# The mist carry-over floor of a recirculating scrubber

## Model and conventions

A recirculating scrubber pumps liquor from a sump over a packed bed. Exhaust gas passes through the bed and then through a mist eliminator to the stack. A pollutant can therefore reach the stack in two forms: as gas that the bed did not absorb, and as solute in droplets that the eliminator did not catch. The problems below rest on five premises.

1. The gas volume flow $G$, taken at the temperature and pressure of the scrubber, is constant through the bed. The pollutant is dilute and enters as gas at molar concentration $c_\mathrm{in}$, so its inlet molar flow is $\dot n=Gc_\mathrm{in}$.
2. The liquor has one composition in the sump, on the packing and in the droplets as they form. Its concentration $C$ counts the pollutant in all dissolved forms, as moles of the inlet species per volume of liquor. The pollutant so counted is neither destroyed nor precipitated.
3. Liquor leaves by two routes, the blowdown $B$ and the mist $M$, both positive volume flows. $M$ is the liquor that passes the eliminator, measured before the droplets lose any water. Whatever the eliminator catches drains back to the sump.
4. Make-up water and reagent contain no pollutant. They replace blowdown, mist and evaporated water, and keep the liquor volume $V$ constant.
5. Gas and liquor exchange pollutant in the bed and nowhere else. Changing the bed height leaves $G$, $B$ and $M$ unchanged.

A *penetration* is a molar flow to the stack divided by $\dot n$. The gas slip $P_0$ is the penetration as gas, and the mist contribution $P_m$ is the penetration in droplets. The total is $P=P_0+P_m$, and the removal efficiency is $1-P$. Operation is steady except in Problems 7 and 9.

## Problem 1. Gas slip through the packing

A bed has height $Z$ and cross-section $A$. Pollutant is absorbed at the rate $k_v(c-c^*)$ per unit bed volume. Here $c$ is the local gas concentration, $c^*$ is the gas concentration in equilibrium with the liquor, and $k_v$ is a constant overall transfer coefficient. Find $P_0$.

**Solution.** A balance on a slice of height $dz$ gives

$$G\,\frac{dc}{dz}=-k_vA\,(c-c^*).$$

Define the height of a transfer unit as $H=G/(k_vA)$ and the number of transfer units as $N=Z/H$. By premise 2, $c^*$ is the same at every height, so integration from the inlet at $z=0$ gives

$$c(z)-c^*=(c_\mathrm{in}-c^*)\,e^{-z/H}.$$

Write $E=e^{-N}$ and $\eta=1-E$. Setting $z=Z$ and dividing by $c_\mathrm{in}$ yields

$$P_0=E+\eta\,\frac{c^*}{c_\mathrm{in}}. \tag{1}$$

For a liquor with no back-pressure of pollutant, $c^*=0$, the slip is $P_0=e^{-N}$. Each added height $H$ then divides the slip by $e$, and a sufficiently tall bed brings it below any positive limit.

## Problem 2. The concentration in the loop

Find the steady liquor concentration for a given gas slip. Determine how the recirculation rate and the evaporation of water enter.

**Solution.** Draw a boundary around all the liquor: the sump, the pump, the piping and the film on the packing. Pollutant crosses this boundary inward by absorption, at the rate $(1-P_0)\dot n$. It crosses outward in the blowdown at the rate $BC$ and in the mist at the rate $MC$. At steady state,

$$(1-P_0)\,\dot n=(B+M)\,C,\qquad C=\frac{(1-P_0)\,\dot n}{B+M}. \tag{2}$$

The recirculated stream stays inside the boundary and does not appear in the balance. The pump rate can affect $C$ through its effect on $P_0$ or $M$, but it has no term of its own.

Evaporated water carries no solute, so it has no term either. The water supply has to cover evaporation as well as $B+M$. Using that supply in place of $B+M$ in Eq. (2) would therefore underestimate $C$ whenever water evaporates.

## Problem 3. Total penetration and its floor

(a) Express $P$ in terms of $P_0$, $B$ and $M$. (b) Find how $P$ and $P_m$ change as the gas slip is reduced to zero. (c) Find what happens as the blowdown is closed.

**Solution.** (a) The mist carries the molar flow $MC$. Dividing by $\dot n$ and using Eq. (2) gives

$$P_m=(1-P_0)\,f,\qquad f=\frac{M}{B+M}. \tag{3}$$

Thus $f$ is the share of the absorbed pollutant that leaves as mist. Adding the gas slip gives the total penetration:

$$\boxed{P=P_0+(1-P_0)\,\frac{M}{B+M}} \tag{4}$$

(b) Collecting the terms in $P_0$ turns Eq. (4) into

$$P=f+(1-f)\,P_0.$$

Since $0<f<1$ and $P_0\ge0$, it follows that $P\ge f$. This bound is the **mist carry-over floor**. It was obtained without Eq. (1), so it holds for any packing and any absorption rate law that respect the five premises.

At fixed $B$ and $M$ the two derivatives are

$$\frac{\partial P}{\partial P_0}=1-f,\qquad \frac{\partial P_m}{\partial P_0}=-f.$$

Reducing the slip lowers the total but raises the mist contribution, because the fraction $f$ of each additional mole absorbed goes to the stack in droplets. As $P_0\to0$, the mist contribution rises to $f$ from below and the total falls to $f$ from above.

(c) The removal efficiency is

$$1-P=(1-P_0)\,\frac{B}{B+M}=\frac{BC}{\dot n}. \tag{5}$$

At steady state, the pollutant removed from the exhaust is the pollutant sent down the blowdown line. As $B\to0$ at fixed $M$, both $f$ and $P$ tend to 1, provided the solute stays dissolved as premise 2 requires. The liquor then concentrates until the mist carries away everything that the bed absorbs.

## Problem 4. The bed height at which mist takes over

For $c^*=0$, find the number of transfer units $N_\times$ at which gas slip and mist contribute equally. By what factor can further packing reduce $P$?

**Solution.** Equal contributions require $P_0=(1-P_0)f$, or $P_0=f/(1+f)$. With $P_0=e^{-N}$ and $1/f=1+B/M$,

$$N_\times=\ln\!\left(1+\frac1f\right)=\ln\!\left(2+\frac BM\right). \tag{6}$$

At this point the total is twice the slip, $P=2f/(1+f)$. Its ratio to the floor is $2/(1+f)$, which is less than 2. All the packing added beyond the height $HN_\times$ therefore reduces the total penetration by less than a factor of 2, although it reduces the gas slip without limit.

## Problem 5. Back-pressure and the role of acid

Let the liquor exert a back-pressure according to $c^*=mC$, where $m$ is a constant dimensionless partition ratio. (a) Derive $m$ for ammonia in an acid liquor held at fixed pH, treating the solution as ideal. (b) Find $C$, $P_0$, $P_m$ and $P$. (c) Find the limit of $P$ for a very tall bed.

**Solution.** (a) Write Henry's law for free ammonia as $c^*=k_H[\mathrm{NH_3}]$, with $k_H$ the ratio of gas to liquid concentration. Write the dissociation constant of ammonium as $K_a=[\mathrm{NH_3}][\mathrm{H^+}]/[\mathrm{NH_4^+}]$. The total dissolved concentration is

$$C=[\mathrm{NH_3}]+[\mathrm{NH_4^+}]=[\mathrm{NH_3}]\left(1+\frac{[\mathrm{H^+}]}{K_a}\right),$$

and hence

$$m=\frac{k_HK_a}{K_a+[\mathrm{H^+}]}.$$

At fixed pH and temperature $m$ is constant, and lowering the pH lowers it. Protonation moves ammonia from one dissolved form to another, and a droplet carries both forms.

(b) By Eq. (1), the absorption rate is $(1-P_0)\dot n=\eta(\dot n-mGC)$. Equating it to $(B+M)C$ gives

$$C=\frac{\eta\,\dot n}{D},\qquad D=B+M+\eta\,mG. \tag{7}$$

Substituting this concentration into Eq. (1), into $P_m=MC/\dot n$ and into Eq. (5) gives

$$P_0=E+\frac{\eta^2mG}{D},\qquad P_m=\frac{\eta M}{D},\qquad P=1-\frac{\eta B}{D}. \tag{8}$$

These expressions satisfy Eq. (4), with a gas slip that now depends on the blowdown through $D$.

(c) The efficiency can be written as

$$1-P=\frac{B}{(B+M)/\eta+mG}.$$

It increases with $\eta$ and therefore with bed height. As $N\to\infty$, $\eta\to1$ and the penetration falls to

$$P_\infty=\frac{M+mG}{B+M+mG}=f+\frac{B\,mG}{(B+M)(B+M+mG)}. \tag{9}$$

In this limit the back-pressure adds the equivalent liquor flow $mG$ to the mist flow. Acid reduces $m$ and with it the last term of Eq. (9). The term $f$ contains neither $m$ nor $N$, so it remains when both the acid and the packing are increased at fixed $B$ and $M$.

## Problem 6. Sizing for a target

The total penetration must not exceed a target $P_t$, with $0<P_t<1$. Find the smallest blowdown for a given mist flow, and the largest mist flow for a given blowdown.

**Solution.** By Eq. (8), the condition $P\le P_t$ reads $\eta B\ge(1-P_t)(B+M+\eta\,mG)$. Collect the terms in $B$ and use $\eta-(1-P_t)=P_t-E$:

$$B\,(P_t-E)\ge(1-P_t)(M+\eta\,mG).$$

The right side is positive, so the bed must first satisfy $E<P_t$. Given that, the two limits are

$$B_\mathrm{min}=\frac{(1-P_t)(M+\eta\,mG)}{P_t-E}, \tag{10}$$

$$M_\mathrm{max}=\frac{B\,(P_t-E)}{1-P_t}-\eta\,mG. \tag{11}$$

If Eq. (11) gives zero or a negative value, no improvement of the eliminator meets the target at that blowdown. Since $E>0$ and $m\ge0$, every design that meets the target also satisfies

$$\frac BM>\frac{1-P_t}{P_t}, \tag{12}$$

which is the statement that the floor $f$ lies below $P_t$.

## Problem 7. Approach to the steady state

At $t=0$ the scrubber holds fresh liquor, free of pollutant and already at its working pH. All flows are constant. Take the gas to store no pollutant, so that Eq. (1) holds at each instant. Find the penetration $P(t)$ and the time at which it reaches $P_t$.

**Solution.** The liquor balance gains a storage term:

$$V\,\frac{dC(t)}{dt}=\eta\,[\dot n-mG\,C(t)]-(B+M)\,C(t)=\eta\,\dot n-D\,C(t).$$

With $C(0)=0$, the solution is

$$C(t)=\frac{\eta\,\dot n}{D}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac VD.$$

The stack receives $E\dot n+\eta\,mG\,C(t)$ as gas and $M\,C(t)$ as mist. The excess of $P(t)$ over $E$ is thus proportional to $C(t)$. Writing $P_s$ for the steady penetration of Eq. (8),

$$P(t)=E+(P_s-E)\left(1-e^{-t/\tau}\right). \tag{13}$$

If $E<P_t<P_s$, the penetration starts below the target and crosses it at

$$t^*=\tau\,\ln\frac{P_s-E}{P_s-P_t}. \tag{14}$$

While the sump is accumulating pollutant, Eq. (2) does not apply, and $P(t)$ starts below $f$ if $E<f$. Reducing the blowdown both raises the floor and lengthens the time $\tau$ over which the steady emission develops.

## Problem 8. An ammonia scrubber with low blowdown

A fab exhaust of 3 m³/s at 300 K and 100 kPa contains 50 ppm of ammonia by mole. Treat the gas as ideal. Sulfuric acid is dosed to hold the pH and binds the ammonia as dissolved ammonium sulfate:

$$2\,\mathrm{NH_3}+\mathrm{H_2SO_4}\rightarrow(\mathrm{NH_4})_2\mathrm{SO_4}.$$

The bed is 1.8 m tall, and the blowdown is 3 cm³/s, or 10.8 L/h. The target is a penetration of 1.0 %, counting ammonia and ammonium together.

Three parameters are assumed: a transfer-unit height of 0.3 m, a mist flow of 0.15 cm³/s, and a partition ratio $m$ of 1.0 × 10⁻⁹ at the working pH. The numerical results from here on belong to this model scrubber.

(a) Find the steady liquor concentration, the gas slip and the total penetration. (b) Express the mist emission as ammonium sulfate, of formula mass 132.14 amu. (c) Find the effect of changing the bed height.

**Solution.** (a) With mole fraction $y$, pressure $p$ and temperature $T$, the inlet concentration is $c_\mathrm{in}=yp/(RT)$, or 0.00200 mol/m³. The inlet flow $\dot n$ is 0.00601 mol/s. The bed has $N$ = 6.0 transfer units, so $E$ = 0.248 %.

The equivalent flow $mG$ is 0.0030 cm³/s, and $D$ is 3.153 cm³/s. Equation (7) gives a liquor concentration of 1.90 mol/L, counted as ammonia. Equations (3) and (8) then give:

| Quantity | Value (%) |
|---|---|
| Gas slip $P_0$ | 0.343 |
| Mist contribution $P_m$ | 4.75 |
| Total penetration $P$ | 5.09 |
| Floor $f$ | 4.76 |

A measurement of the gas phase leaving the bed would find 0.171 ppm of ammonia and suggest a removal of 99.66 %, which would satisfy the target. With the droplets included, the emission is equivalent to 2.54 ppm and the removal is 94.91 %, which fails it. Mist carries 93.3 % of the emitted nitrogen.

(b) One formula unit of the salt holds two ammonium ions. With $\mu$ the molar mass of the salt, its mass per volume of stack gas is

$$\rho=\frac{\mu\,MC}{2G}=\tfrac12\,\mu\,P_m\,c_\mathrm{in},$$

which is 6.29 mg/m³. Loss of water from the droplets leaves this salt in the gas stream.

(c) Equation (6), which takes $m=0$, puts the crossover at $N_\times$ = 3.09, or a height of 0.927 m. The existing bed is already taller than that. With the assumed $m$, Eqs. (8) and (9) give:

| Bed height (m) | $P_0$ (%) | $P_m$ (%) | $P$ (%) |
|---|---|---|---|
| 0.6 | 13.6 | 4.11 | 17.7 |
| 1.2 | 1.92 | 4.67 | 6.59 |
| 1.8 | 0.343 | 4.75 | 5.09 |
| 3.6 | 0.0958 | 4.76 | 4.85 |
| $\infty$ | 0.0951 | 4.76 | 4.85 |

Doubling the existing bed cuts the gas slip by more than a factor of 3, yet it removes less than a twentieth of the total emission. The mist contribution rises with height, as Problem 3 requires.

The bed height $Z$ is varied continuously in the plot of $P_0$, $P_m$ and $P$ from Eq. (8), with $B$ = 3 cm³/s, $M$ = 0.15 cm³/s and $G$, $H$ and $m$ held fixed. Beyond the crossover near 0.93 m, the gas slip falls through the 1.0 % target and levels off at the 0.0951 % set by back-pressure. The total does not follow it: the mist contribution rises toward the floor of 4.76 %, and $P$ stays above that floor at every height.

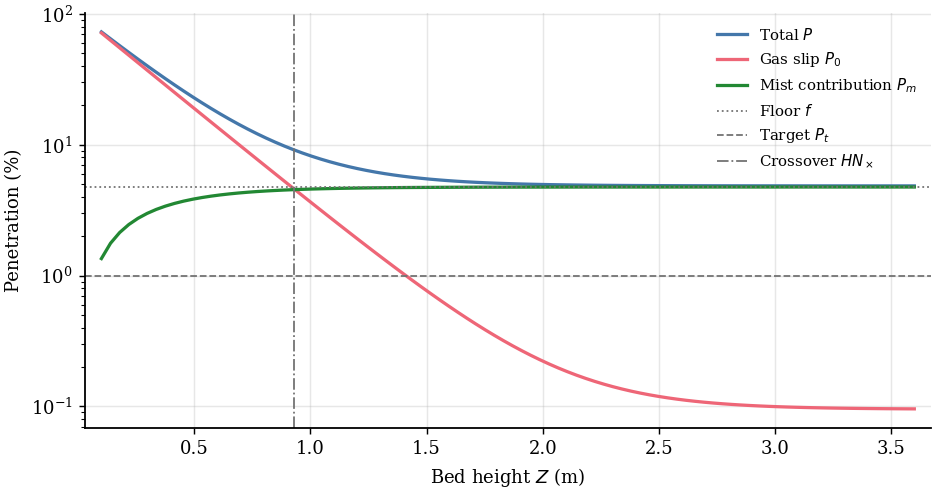

## Problem 9. A test on fresh liquor

The same scrubber holds 1 m³ of liquor. An acceptance test measures gas and mist together 4 hours after a start with fresh acid liquor. What does it find, and how long does the scrubber meet the target?

**Solution.** The time constant $\tau=V/D$ is 88.1 hours. Equation (13) gives a penetration of 0.463 % at the time of the test. This is below both the target and the steady floor, because the liquor has reached just 4.44 % of its steady concentration.

By Eq. (14), the penetration crosses the target after 14.9 hours and continues toward 5.09 %. Passing the early test therefore does not establish that the scrubber meets the target in continuous operation.

## Problem 10. Meeting the target

Determine whether more acid, more packing, more blowdown or a better mist eliminator can bring the steady penetration of this scrubber down to 1.0 %.

**Solution.** *Acid and packing.* In the limit $m\to0$ at the existing height and the same $H$, the penetration is $E+\eta f$ = 5.00 %. An infinitely tall bed then lowers it to the floor of 4.76 %, which is still above the target. Equation (12) requires $B/M$ to exceed 99, whereas the scrubber has $B/M$ = 20. No combination of acid and packing meets the target at these two flows.

*Blowdown.* With the existing bed, mist flow and pH, Eqs. (7) and (8) give:

| $B$ (cm³/s) | $C$ (mol/L) | $P_0$ (%) | $f$ (%) | $P$ (%) |
|---|---|---|---|---|
| 1 | 5.20 | 0.507 | 13.0 | 13.5 |
| 3 | 1.90 | 0.343 | 4.76 | 5.09 |
| 10 | 0.591 | 0.277 | 1.48 | 1.75 |
| 30 | 0.199 | 0.258 | 0.498 | 0.754 |

The gas slip is below the target in all four rows, but the total exceeds it in the first three. Equation (10) gives a minimum blowdown of 20.1 cm³/s, or 72.5 L/h, which is 6.71 times the present flow. At that blowdown the liquor holds 0.296 mol/L, so the same volume of droplets carries less ammonium.

*Mist eliminator.* At the present blowdown, Eq. (11) allows a mist flow of at most 0.0198 cm³/s. An added eliminator stage must catch and return at least 86.8 % of the liquor volume that now escapes. At that limit the liquor holds 1.98 mol/L, slightly more than before, and the emission falls because fewer droplets leave.

Both remedies work by lowering $M/(B+M)$: to 0.739 % with the larger blowdown, and to 0.656 % with the better eliminator. In each case the floor lies below the target, and the gas slip in Eq. (4) takes up the remaining margin.